# Round-off accumulation and Brouwer's law: choosing the time step for a silicon dimer

## The two forms and the result

A particle with acceleration $a(x)$ is advanced with time step $h$. The two-step Verlet form stores positions and rounds each new one:

$$x_{k+1}=2x_k-x_{k-1}+h^2a(x_k)+\xi_k .$$

The summed leapfrog form stores the position and the increment $d_k$, which is $h$ times the half-step velocity:

$$d_{k+1}=d_k+h^2a(x_k)+\xi_k,\qquad x_{k+1}=x_k+d_{k+1}+\delta_k .$$

Without the roundings $\xi_k$ and $\delta_k$, both forms produce the same positions. In the two-step form $\xi_k$ is a position rounding. In the summed form $\xi_k$ is the rounding of the increment and $\delta_k$ that of the position.

Let $e_k$ be the accumulated position error and $g_k$ the error of the increment. If the force does not respond to the error, as in free flight, both forms obey

$$g_{k+1}=g_k+\xi_k,\qquad e_{k+1}=e_k+c\,g_{k+1}+\delta_k,\qquad g_0=e_0=0, \tag{1}$$

with $c=1$, and with $\delta_k=0$ for the two-step form.

The same pair describes energy and phase. Suppose that the rounding-free integrator conserves an energy $E$ and that the phase advances by $h\omega(E)$ per step. Let $g_k$ now be the energy error, $\xi_k$ the energy change caused by rounding, $e_k$ the phase error and $\delta_k$ the direct phase change. To first order in the errors, (1) holds with $c=h\omega'$, where $\omega'=d\omega/dE$.

Let $\xi_k$ have mean $\mu$ and variance $\sigma^2$, and let $\delta_k$ have mean zero and variance $s_\delta^2$. The result to be derived is

$$\langle g_n\rangle=n\mu,\qquad \langle e_n\rangle=c\mu\,\frac{n(n+1)}2, \tag{2}$$

$$\operatorname{var}g_n=n\sigma^2,\qquad \operatorname{var}e_n=c^2\sigma^2\,\frac{n(n+1)(2n+1)}6+n s_\delta^2. \tag{3}$$

## First derivation: add up the individual roundings

Summing the first equation of (1) gives

$$g_m=\sum_{k=0}^{m-1}\xi_k .$$

Summing the second gives

$$e_n=\sum_{m=1}^{n}c\,g_m+\sum_{k=0}^{n-1}\delta_k .$$

The rounding $\xi_k$ occurs in $g_{k+1},\dots,g_n$, which are $n-k$ terms. Therefore

$$e_n=\sum_{k=0}^{n-1}\left[c(n-k)\xi_k+\delta_k\right].$$

With $j=n-k$, the mean is $c\mu\sum_{j=1}^n j=c\mu n(n+1)/2$, which is (2). For mutually uncorrelated roundings the variances of the terms add:

$$\operatorname{var}e_n=c^2\sigma^2\sum_{j=1}^{n}j^2+n s_\delta^2
=c^2\sigma^2\frac{n(n+1)(2n+1)}6+n s_\delta^2 .$$

The $n$ equally weighted terms of $g_n$ give $\operatorname{var}g_n=n\sigma^2$. This completes (3).

## Second derivation: propagate the moments

This route follows averages from one step to the next and leaves the individual error history unsolved. Taking the mean of (1) gives

$$\langle g_{k+1}\rangle=\langle g_k\rangle+\mu,\qquad
\langle e_{k+1}\rangle=\langle e_k\rangle+c\langle g_{k+1}\rangle .$$

The first relation yields $\langle g_k\rangle=k\mu$. The second then adds $c\mu(k+1)$ at step $k$, and (2) follows from a zero start.

Now subtract the means and define $G_k=\operatorname{var}g_k$, $C_k=\operatorname{cov}(e_k,g_k)$ and $V_k=\operatorname{var}e_k$. If the new roundings are uncorrelated with the current errors and with each other, multiplying out (1) gives

$$\begin{aligned}
G_{k+1}&=G_k+\sigma^2,\\
C_{k+1}&=C_k+cG_{k+1},\\
V_{k+1}&=V_k+2cC_k+c^2G_{k+1}+s_\delta^2 .
\end{aligned}$$

From zero initial values, the first two equations have the solutions

$$G_k=k\sigma^2,\qquad C_k=c\sigma^2\frac{k(k+1)}2 .$$

Inserting them into the third gives

$$V_{k+1}-V_k=c^2\sigma^2\left[k(k+1)+(k+1)\right]+s_\delta^2
=c^2\sigma^2(k+1)^2+s_\delta^2 .$$

Summation from $k=0$ to $n-1$ reproduces (3).

## What each route assumes

Both routes assume the linear error equations (1), constant $c$, exact starting values and step-independent means and variances. Neither uses the shape of the rounding distribution.

- **Adding roundings** assumes that all roundings in the run are mutually uncorrelated.
- **Propagating moments** assumes that each new pair $\xi_k,\delta_k$ is uncorrelated with the current $e_k,g_k$, and that its two members are uncorrelated with each other. Mutual uncorrelatedness of all roundings implies this condition.

## Reading off the growth laws

For large $n$ and position roundings of mean zero and rms size $s$, (3) gives:

| Quantity | rms error |
|---|---|
| Position, two-step form | $s\,n^{3/2}/\sqrt3$ |
| Position, summed form, from position rounding | $s\,n^{1/2}$ |
| Position, summed form, from increment rounding of rms $s_d$ | $s_d\,n^{3/2}/\sqrt3$ |

For energy and phase, set $n=t/h$ at fixed $h$. Unbiased energy changes give an energy error $\sigma(t/h)^{1/2}$. For $\omega'\ne0$ the leading phase error is $|\omega'|\sigma t^{3/2}/\sqrt{3h}$. The exponents $1/2$ and $3/2$ are Brouwer's law.

If the energy changes have mean $\mu\neq0$, the mean energy error is $\mu t/h$ and the leading mean phase error is $\omega'\mu t^2/(2h)$. The energy drift exceeds the random energy spread once $n>\sigma^2/\mu^2$.

## The dimer: a bond changes the error response

Take a harmonic model dimer of two silicon masses of 28.085 amu each. Its force constant is assumed to be 200 N/m, its bond length 2.25 Å and its vibration amplitude $A=$ 0.05 Å. The reduced mass is half the atomic mass, so $\omega=\sqrt{2k_f/m}=$ 92.6 ps⁻¹. The run lasts $t=$ 10 ps.

Let $x$ be the displacement from the bond length and $q=\omega h<2$. The bond force responds to the error, so the two-step error obeys

$$e_{k+1}-2\cos\theta\,e_k+e_{k-1}=\xi_k,\qquad 2\sin(\theta/2)=q .$$

A rounding $\xi_k$ starts the sequence $0,\xi_k$. After $j$ steps its contribution is $\xi_k\sin(j\theta)/\sin\theta$. A position rounding in the summed form starts the sequence $\delta_k,(1-q^2)\delta_k$, which continues as $\delta_k\cos[(j-\tfrac12)\theta]/\cos(\theta/2)$. Adding variances requires

$$\sum_{j=1}^n\sin^2 j\theta=\frac n2-\frac{\sin n\theta\,\cos(n+1)\theta}{2\sin\theta},$$

$$\sum_{j=1}^n\cos^2\!\left[(j-\tfrac12)\theta\right]=\frac n2+\frac{\sin2n\theta}{4\sin\theta}.$$

For $n\theta\ll1$ the responses tend to $j$ and $1$, which restores the free-flight laws. For $n\sin\theta\gg1$ and $q\ll1$ the variances become

$$\text{two-step: }\frac{s^2n}{2q^2},\qquad \text{summed: }\frac{s^2n}{2}. \tag{4}$$

Over many vibrations both position errors therefore grow as $n^{1/2}$, and the two-step error is larger by the factor $1/q$. The harmonic bond has $\omega'=0$, so the $t^{3/2}$ phase term is absent.

## Optimum time step in single precision

**Rounding.** Store the bond length in ångströms with a 24-bit significand. Throughout the vibration it lies between 2 Å and 4 Å, where neighbouring stored numbers are $2^{-22}$ Å apart. Assume that each update is rounded once, to the nearest stored number, with an error uniformly distributed over one spacing. Then $s=2^{-22}\,\text{Å}/\sqrt{12}=$ 6.88 × 10⁻⁸ Å.

**Truncation.** For release from rest at $x=A$, the rounding-free integrator gives $A\cos n\theta$, while the exact motion is $A\cos nq$. Since $\theta=q+q^3/24+\dots$, the phase error is $\Omega q^2/24$ to leading order, with $\Omega=\omega t=nq$. For a small phase error, the squared position error averaged over a vibration near the end is $\tfrac12(A\Omega q^2/24)^2$.

**Balance.** The roundings have mean zero, so their variance adds to the squared truncation error. With $n=\Omega/q$ in (4), the mean-square errors are

$$M_{\text{two-step}}=\frac12\left(\frac{A\Omega q^2}{24}\right)^2+\frac{s^2\Omega}{2q^3},\qquad
M_{\text{summed}}=\frac12\left(\frac{A\Omega q^2}{24}\right)^2+\frac{s^2\Omega}{2q}.$$

Setting the derivatives with respect to $q$ to zero gives

$$q_{\text{two-step}}^7=\frac{432\,s^2}{A^2\Omega},\qquad
q_{\text{summed}}^5=\frac{144\,s^2}{A^2\Omega},\qquad h=\frac q\omega. \tag{5}$$

Each $M$ is a sum of a rising and a falling power of $q$ with one stationary point, which is its minimum. The model values are:

| At the optimum | Two-step | Summed |
|---|---:|---:|
| Time step (fs) | 0.205 | 0.0337 |
| Truncation rms (Å) | 4.91 × 10⁻⁴ | 1.33 × 10⁻⁵ |
| Position-rounding rms (Å) | 5.67 × 10⁻⁴ | 2.65 × 10⁻⁵ |
| Combined rms (Å) | 7.50 × 10⁻⁴ | 2.97 × 10⁻⁵ |

The summed column needs a check on its increments, which are also stored in single precision. Their magnitude is at most $Aq$, which here is below $2^{-12}$ Å, so their spacing is at most $2^{-36}$ Å. By the two-step response, their rounding adds at most 5.19 × 10⁻⁷ Å rms. This is less than one twentieth of the position-rounding error.

The time step $h$ is varied in the plot of the combined rms position error $\sqrt{M}$ for both forms, with $A=$ 0.05 Å, $\omega=$ 92.6 ps⁻¹ and $t=$ 10 ps held fixed. At large steps the two curves merge, because both forms have the same truncation error. Towards small steps rounding takes over and raises the two-step error much more steeply, so the summed form reaches its lower minimum at a shorter step.

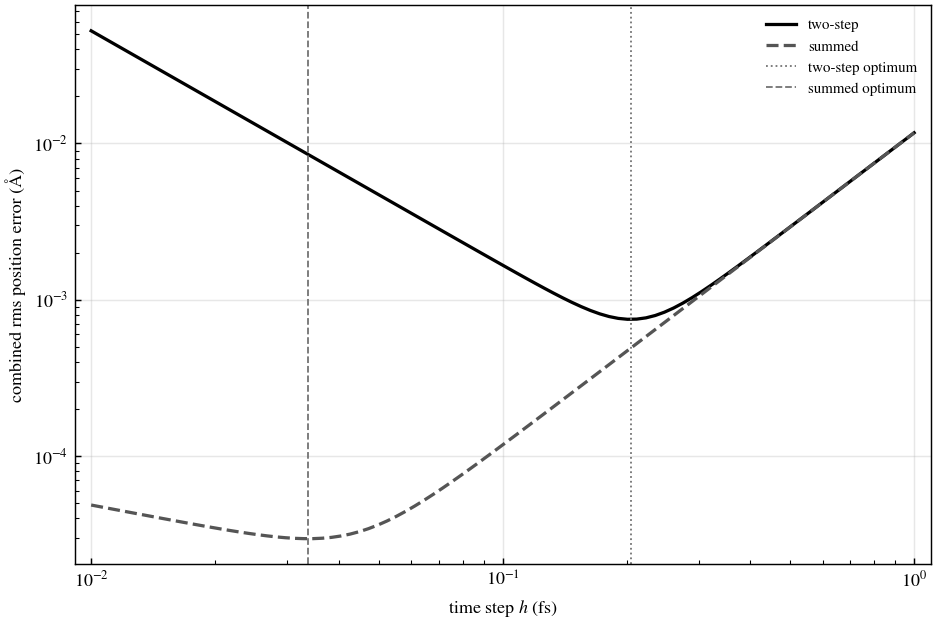

**Energy.** A two-step rounding changes the velocity by $\xi_k/h$. To first order, the energy changes by the reduced mass times velocity times $\xi_k/h$. Averaging its square over a vibration and dividing by the squared vibrational energy gives $2s^2/(A^2q^2)$ per step. After $n$ steps the relative energy spread is $\sqrt{2n}\,s/(Aq)$, or 0.0227 at the two-step optimum.

For this model run, changing from the two-step form to the summed form and using its own optimum step reduces the combined position error by a factor of 25.3. By (5), the optimum step scales as $s^{2/7}t^{-1/7}$ in the two-step form and as $s^{2/5}t^{-1/5}$ in the summed form.